\section*{Channel resistance of an accumulation-mode fin array}

\subsection*{1. Geometry and conventions}

Identical parallel n-type fins stand on a substrate and carry current vertically. The coordinate $x$ runs across a fin, $|x|\le W/2$. The coordinate $y$ runs from the source end, $y=0$, to the drain end, $y=L$, of the gated part. Each fin extends over a distance $Z$ in the third direction. The pitch is $P$, so one fin occupies the chip area $PZ$.

Both sidewalls carry an oxide of thickness $t_{ox}$ and permittivity $\varepsilon_{ox}$, covered by a common gate, with $P>W+2t_{ox}$. The oxide capacitance per unit wall area is $C_{ox}=\varepsilon_{ox}/t_{ox}$.

The elementary charge is $q>0$ and the thermal voltage is $V_t=k_BT/q$. The electrostatic potential in the fin is $\psi$. The electron quasi-Fermi potential is $V$, with $V=0$ at the source end and $V=V_D>0$ at the drain end. The zero of $\psi$ is chosen so that the fin is neutral where $\psi=V$. The current $I$ of one fin is counted positive from drain to source. The quantity sought is the specific resistance of the gated part,
\begin{equation}
R=PZ\lim_{V_D\to0}\frac{V_D}{I}.
\label{eq:def}
\end{equation}

\subsection*{2. Premises}

\begin{enumerate}
\item[(P1)] The sidewalls are smooth, parallel and equivalent. Thus $W$ is constant, $\psi$ is even in $x$, and nothing varies along the third direction.
\item[(P2)] The donors have uniform density $N$ and are fully ionised. Holes are absent. The static permittivity of the fin along $x$ is $\varepsilon$.
\item[(P3)] The electrons form a classical, non-degenerate gas at uniform temperature $T$. They move by drift and diffusion, with diffusion coefficient $\mu V_t$ for local mobility $\mu$. The state is steady, without generation or recombination.
\item[(P4)] The oxide passes no current. The interface holds a fixed charge $Q_f$ per area and no charge that changes with bias.
\item[(P5)] The channel is gradual: derivatives along $y$ are dropped from Poisson's equation, the current flows along $y$, and $V=V(y)$.
\item[(P6)] Where the electron density $n$ is at least $N$, the background density $N$ conducts with the bulk mobility $\mu_b$ and the excess $n-N$ with the accumulation mobility $\mu_a$. Both are positive constants:
\begin{equation}
\mu n=\mu_bN+\mu_a(n-N).
\label{eq:mob}
\end{equation}
\end{enumerate}
The gate voltage $V_G$ exceeds the flat-band voltage $V_{FB}$ defined below. With the overdrive $V_{ov}=V_G-V_{FB}$, the drain bias lies in the range $0<V_D<V_{ov}$.

\subsection*{3. Current through a cross-section}

By (P3) and the choice of zero for $\psi$,
\begin{equation}
n=N e^{\phi/V_t},\qquad \phi=\psi-V.
\label{eq:n}
\end{equation}
Differentiation gives $V_t\,\partial_yn=n(\partial_y\psi-dV/dy)$. The terms in $\partial_y\psi$ therefore cancel between drift and diffusion:
\begin{equation}
J_y=-q\mu n\,\partial_y\psi+q\mu V_t\,\partial_yn=-q\mu n\frac{dV}{dy}.
\end{equation}
By (P5), $dV/dy$ comes out of the integral over the cross-section:
\begin{equation}
I=-Z\int_{-W/2}^{W/2}J_y\,dx=Z\,g\,\frac{dV}{dy},\qquad
g=q\int_{-W/2}^{W/2}\mu n\,dx .
\label{eq:I}
\end{equation}
Here $g$ is the sheet conductance of one fin. Define the excess electron charge per unit area of one wall, positive in accumulation:
\begin{equation}
Q=q\int_0^{W/2}(n-N)\,dx .
\label{eq:Q}
\end{equation}
Section 5 shows that $n>N$ throughout the fin, so \eqref{eq:mob} applies at every $x$. The two halves of the fin contribute equally by (P1), and
\begin{equation}
g=q\mu_bNW+2\mu_aQ .
\label{eq:g}
\end{equation}
The first term contains the full width $W$. No thickness is subtracted for the accumulation layers, because $Q$ counts the electrons in excess of the background. The factor 2 counts the walls.

\subsection*{4. Charge induced by the gate}

By (P2) and (P5), Poisson's equation across the fin is
\begin{equation}
\varepsilon\,\partial_x^2\phi=q(n-N),\qquad \partial_x\phi\big|_{x=0}=0 ,
\label{eq:poisson}
\end{equation}
where the boundary condition follows from the symmetry. Integration from the centre to the wall gives
\begin{equation}
Q=\varepsilon\,\partial_x\phi\big|_{x=W/2}.
\label{eq:gauss}
\end{equation}
The gate, the interface and the half fin are together neutral, so the gate carries $Q-Q_f$ per area. The oxide then drops the voltage $(Q-Q_f)/C_{ox}$. Let $\Phi_{ms}$ be the work-function difference between the gate and the neutral fin, in volts, and let $\phi_s=\phi(W/2)$ be the band bending at the wall. The wall is at the potential $\psi=V+\phi_s$, hence
\begin{equation}
V_G-\Phi_{ms}=V+\phi_s+\frac{Q-Q_f}{C_{ox}} .
\end{equation}
Flat band means $\phi_s=0$ and $Q=0$ at $V=0$, which fixes $V_{FB}=\Phi_{ms}-Q_f/C_{ox}$. In terms of the local overdrive $U=V_{ov}-V$,
\begin{equation}
Q=C_{ox}(U-\phi_s).
\label{eq:gate}
\end{equation}
The position $y$ enters \eqref{eq:poisson} and \eqref{eq:gate} through $U$ and nowhere else. Thus $\phi_s$, $Q$ and $g$ are functions of $U$.

\subsection*{5. Sign and slope of the charge}

Introduce the Debye length, the scaled half-width and a charge scale:
\begin{equation}
L_D=\sqrt{\frac{\varepsilon V_t}{qN}},\qquad a=\frac{W}{2L_D},\qquad
Q_0=qNL_D=\frac{\varepsilon V_t}{L_D}.
\end{equation}
With $u=\phi/V_t$, $\xi=x/L_D$ and a prime for $d/d\xi$, equations \eqref{eq:n}, \eqref{eq:poisson} and \eqref{eq:gauss} become
\begin{equation}
u''=e^u-1,\qquad u'(0)=0,\qquad Q=Q_0\,u'(a).
\label{eq:pb}
\end{equation}
Write $u_0=u(0)$ and $u_s=u(a)=\phi_s/V_t$.

If $u_0=0$, then $u$ vanishes identically and $U=0$. If $u_0<0$, then $u''<0$, the solution falls towards the wall, and $\phi_s$, $Q$ and $U=\phi_s+Q/C_{ox}$ are negative. If $u_0>0$, then $u''>0$, the solution rises, and all three are positive. The bias range gives $U>0$ along the whole channel, which selects the last case:
\begin{equation}
n>N,\qquad 0<\phi_s<U,\qquad 0<Q<C_{ox}U .
\label{eq:sign}
\end{equation}

For the slope, differentiate \eqref{eq:pb} with respect to $u_0$. The function $w=\partial u/\partial u_0$ obeys $w''=e^uw$ with $w(0)=1$ and $w'(0)=0$. It starts positive and is convex while positive, so $w(a)>0$ and $w'(a)>0$. Hence $\phi_s$, $Q$ and $U$ all increase with $u_0$, and a given $U$ determines one solution. The capacitance of the half fin per wall area,
\begin{equation}
C_s=\frac{dQ}{d\phi_s}=\frac{\varepsilon}{L_D}\,\frac{w'(a)}{w(a)},
\label{eq:Cs}
\end{equation}
is positive. Differentiating \eqref{eq:gate} gives $dU=dQ/C_s+dQ/C_{ox}$, so
\begin{equation}
\frac{dQ}{dU}=\frac{C_{ox}C_s}{C_{ox}+C_s},\qquad 0<\frac{dg}{dU}<2\mu_aC_{ox}.
\label{eq:slope}
\end{equation}

\subsection*{6. Integration along the channel}

By (P3) and (P4), $I$ is independent of $y$. Integrate \eqref{eq:I} from source to drain and change the variable from $y$ to $V$:
\begin{equation}
I=\frac{Z}{L}\int_0^{V_D}g(V_{ov}-V)\,dV .
\label{eq:Iint}
\end{equation}
By \eqref{eq:slope}, the integrand lies between $g(V_{ov})-2\mu_aC_{ox}V$ and $g(V_{ov})$. Integrating both bounds and dividing by $g(V_{ov})V_D$ gives
\begin{equation}
0<1-\frac{IL}{Z\,g(V_{ov})\,V_D}<\frac{\mu_aC_{ox}V_D}{g(V_{ov})}.
\label{eq:bias}
\end{equation}
Small drain bias means that the right-hand side is much less than one. As $V_D\to0$ it vanishes, and $I/V_D\to Zg(V_{ov})/L$. In \eqref{eq:def} the extent $Z$ cancels, leaving $R=PL/g(V_{ov})$. Insert \eqref{eq:g} and \eqref{eq:gate}:
\begin{equation}
\boxed{R=\frac{PL}{q\mu_bNW+2\mu_aC_{ox}\,(V_G-V_{FB}-\phi_s)}}
\label{eq:R}
\end{equation}
This holds under (P1)--(P6) for $V_G>V_{FB}$. From here on, $\phi_s$ and $Q$ are taken at $U=V_{ov}$.

The background and the excess electrons are driven by the same gradient $dV/dy$, so they form parallel branches:
\begin{equation}
\frac1R=\frac1{R_b}+\frac1{R_a},\qquad
R_b=\frac{PL}{q\mu_bNW},\qquad R_a=\frac{PL}{2\mu_aQ}.
\label{eq:par}
\end{equation}
The bulk branch $R_b$ is the specific resistance $L/(q\mu_bN)$ of a uniform layer, divided by the fill factor $W/P$. The accumulation branch $R_a$ falls as the gate voltage rises, by \eqref{eq:slope}. Therefore $R$ decreases monotonically from its flat-band value $R_b$.

\subsection*{7. Band bending at the wall}

Multiply \eqref{eq:pb} by $u'$ and integrate from the centre, where $u'=0$:
\begin{equation}
\tfrac12(u')^2=f(u)-f(u_0),\qquad f(u)=e^u-1-u .
\label{eq:first}
\end{equation}
Evaluate this at the wall and use \eqref{eq:gate}:
\begin{equation}
V_{ov}=V_tu_s+\frac{Q_0}{C_{ox}}\sqrt{2\,[f(u_s)-f(u_0)]}.
\label{eq:c1}
\end{equation}
Separate the variables in \eqref{eq:first} and integrate over the half-width:
\begin{equation}
a=\int_{u_0}^{u_s}\frac{du}{\sqrt{2\,[f(u)-f(u_0)]}} .
\label{eq:c2}
\end{equation}
These two equations fix $u_0$ and $u_s$, and with them $\phi_s$ in \eqref{eq:R}. They include the overlap of the two accumulation layers at the centre of the fin.

An explicit bound on $\phi_s$ follows in two steps. First put $u=u_0+s$. Since $s\le e^s-1$,
\begin{equation}
f(u)-f(u_0)=e^{u_0}(e^s-1)-s\ge(e^{u_0}-1)(e^s-1).
\end{equation}
Insert this in \eqref{eq:c2} and extend the integral to infinity. The substitution $\tau^2=e^s-1$ gives
\begin{equation}
\int_0^\infty\frac{ds}{\sqrt{e^s-1}}=\int_0^\infty\frac{2\,d\tau}{1+\tau^2}=\pi ,
\end{equation}
so that $a<\pi/\sqrt{2(e^{u_0}-1)}$. At any overdrive, therefore,
\begin{equation}
f(u_0)<e^{u_0}-1<\frac{\pi^2}{2a^2}.
\label{eq:centre}
\end{equation}
Second, $e^u>2u$ implies $e^{u}<2+2f(u)$. At the wall, \eqref{eq:first} reads $2f(u_s)=2f(u_0)+(Q/Q_0)^2$. Bounding $f(u_0)$ by \eqref{eq:centre} and $Q$ by \eqref{eq:sign} gives
\begin{equation}
\phi_s<\phi_{\max}=V_t\ln\!\left[2+\frac{\pi^2}{a^2}+\left(\frac{C_{ox}V_{ov}}{Q_0}\right)^{2}\right].
\label{eq:phimax}
\end{equation}
The bound grows logarithmically with the overdrive, so $\phi_{\max}/V_{ov}$ tends to zero as $V_{ov}$ grows.

\subsection*{8. Charge-sheet form}

For $\phi_s\ll V_{ov}$ the oxide takes nearly the whole overdrive, and $Q\simeq C_{ox}V_{ov}$. Dropping $\phi_s$ from \eqref{eq:R} gives the charge-sheet form
\begin{equation}
\boxed{R_0=\frac{PL}{q\mu_bNW+2\mu_aC_{ox}\,(V_G-V_{FB})}}
\label{eq:R0}
\end{equation}
Define the voltage
\begin{equation}
V_x=\frac{q\mu_bNW}{2\mu_aC_{ox}} .
\label{eq:Vx}
\end{equation}
The two results then read
\begin{equation}
R=\frac{R_bV_x}{V_x+V_{ov}-\phi_s},\qquad R_0=\frac{R_bV_x}{V_x+V_{ov}} .
\end{equation}
The two branches conduct equally when $V_{ov}-\phi_s=V_x$. The ratio of the two expressions gives the relative error of the charge-sheet form:
\begin{equation}
\delta=1-\frac{R_0}{R}=\frac{\phi_s}{V_x+V_{ov}},\qquad
0<\delta<\delta_{\max}=\frac{\phi_{\max}}{V_x+V_{ov}} .
\label{eq:delta}
\end{equation}
Thus $R_0$ is a lower bound on $R$, and $\delta_{\max}\ll1$ is a sufficient condition for using it.

Close to flat band, $u\ll1$, the function $w$ of Section 5 obeys $w''=w$, so $w=\cosh\xi$. Equations \eqref{eq:Cs} and \eqref{eq:slope} then give, to first order in $V_{ov}$,
\begin{equation}
Q=\eta\,C_{ox}V_{ov},\qquad \eta=\frac{C_{s0}}{C_{ox}+C_{s0}},\qquad
C_{s0}=\frac{\varepsilon}{L_D}\tanh a .
\label{eq:eta}
\end{equation}
Both $R$ and $R_0$ tend to $R_b$ at flat band, but the initial slope of $1/R$ against $V_G$ is $\eta$ times that of $1/R_0$.

\subsection*{9. Numerical illustration}

Take $\beta$-Ga$_2$O$_3$ fins with smooth sidewalls, $W=300$~nm and $N=10^{16}$~cm$^{-3}$, at $T=300$~K and $V_{ov}=1$~V. Let $x$ lie along the $a^*$ axis of the crystal. The static dielectric constant in that direction is $\varepsilon/\varepsilon_0=10.2$ (compiled room-temperature value, Gopalan 2020).

The following parameters are assumed, and the results are those of the model so defined:
\begin{itemize}
\item gated length $L=2000$~nm and pitch $P=1000$~nm;
\item oxide with $t_{ox}=50$~nm and $\varepsilon_{ox}/\varepsilon_0=4$;
\item mobilities $\mu_b=100$~cm$^2$/(V\,s) and $\mu_a=50$~cm$^2$/(V\,s);
\item conduction-band effective density of states $N_c=4 \times 10^{18}$~cm$^{-3}$, used to locate the Fermi level.
\end{itemize}

\emph{Scales.} The Debye length is $L_D=38.2$~nm, so $a=3.93$. The oxide capacitance is $C_{ox}=70.8$~nF/cm$^2$. Equation \eqref{eq:Vx} gives $V_x=0.679$~V, and \eqref{eq:eta} gives $\eta=0.769$.

\emph{Electrostatics.} Solving \eqref{eq:c1} and \eqref{eq:c2} gives $u_0=0.0821$ and $u_s=4.07$. The band bending is $\phi_s=105$~mV, below the bound $\phi_{\max}=127$~mV. The electron density peaks at the wall, where $n/N_c=0.15$, so the Fermi level lies below the conduction-band edge across the whole fin. Each wall holds $Q/q=3.96 \times 10^{11}$~cm$^{-2}$ excess electrons, against a background of $NW=3.00 \times 10^{11}$~cm$^{-2}$ for the whole fin.

\emph{Resistance.} The branches \eqref{eq:par} are $R_b=4.16$~m$\Omega$\,cm$^2$ and $R_a=3.16$~m$\Omega$\,cm$^2$. In parallel they give
\begin{equation}
R=1.79\ \mathrm{m}\Omega\,\mathrm{cm}^2 .
\end{equation}
The accumulation branch carries the larger share of the current, $57$\,\%. At $V_D=10$~mV, by \eqref{eq:bias}, the current falls short of the linear law by less than $0.32$\,\%.

The charge-sheet form \eqref{eq:R0} gives $R_0=1.68$~m$\Omega$\,cm$^2$. It lies below $R$ by $\delta=6.3$\,\%, within the bound $\delta_{\max}=7.6$\,\% of \eqref{eq:delta}.

The resistance falls from its flat-band value $R_b$ as the overdrive rises, with $R_0$ below $R$ throughout, as the figure shows for the other parameters held at the values above. The charge-sheet form reaches $R_b/2$ at $V_x=0.679$~V, whereas $R$ reaches this level, where the two branches conduct equally, at an overdrive higher by $\phi_s$. For the curve of $R$, $\phi_s$ is taken from \eqref{eq:c1} without the term $f(u_0)$, which is small for this fin: at $V_{ov}=1$~V it is 0.0035, against $f(u_s)=54$.

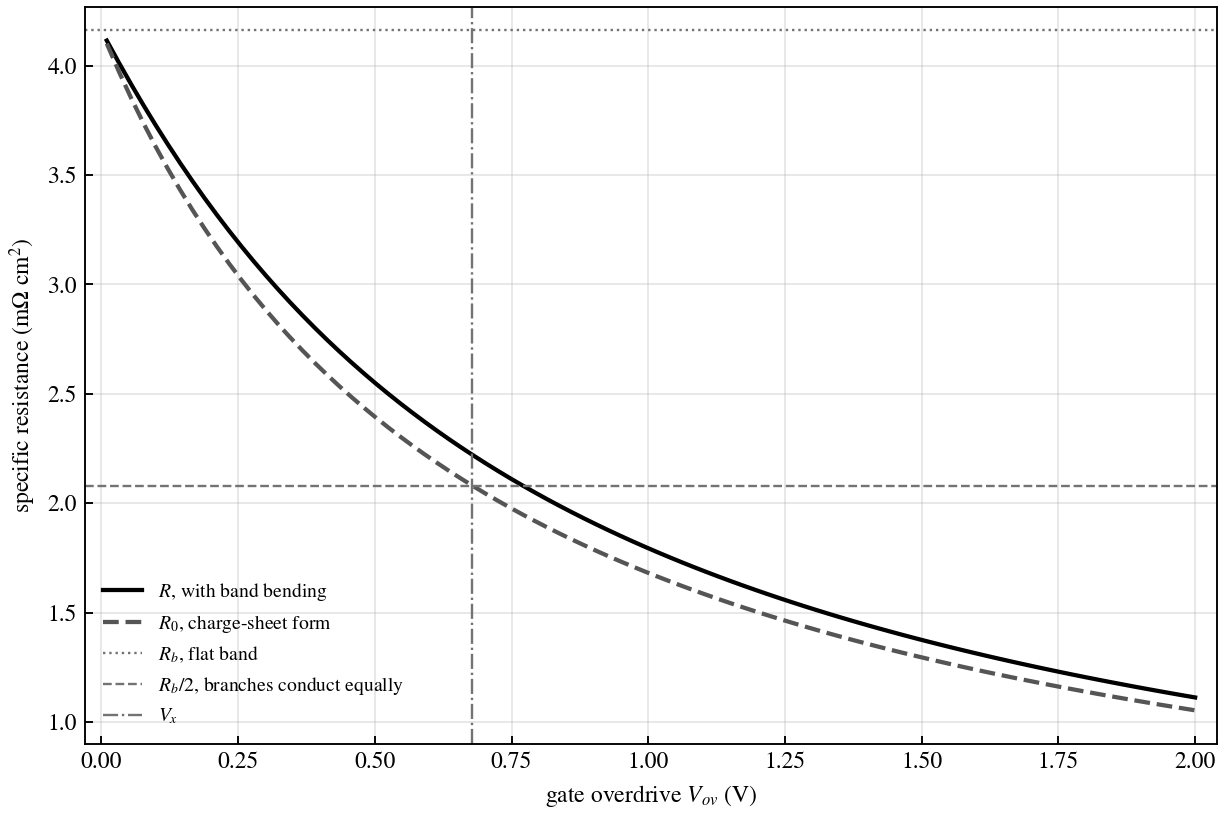

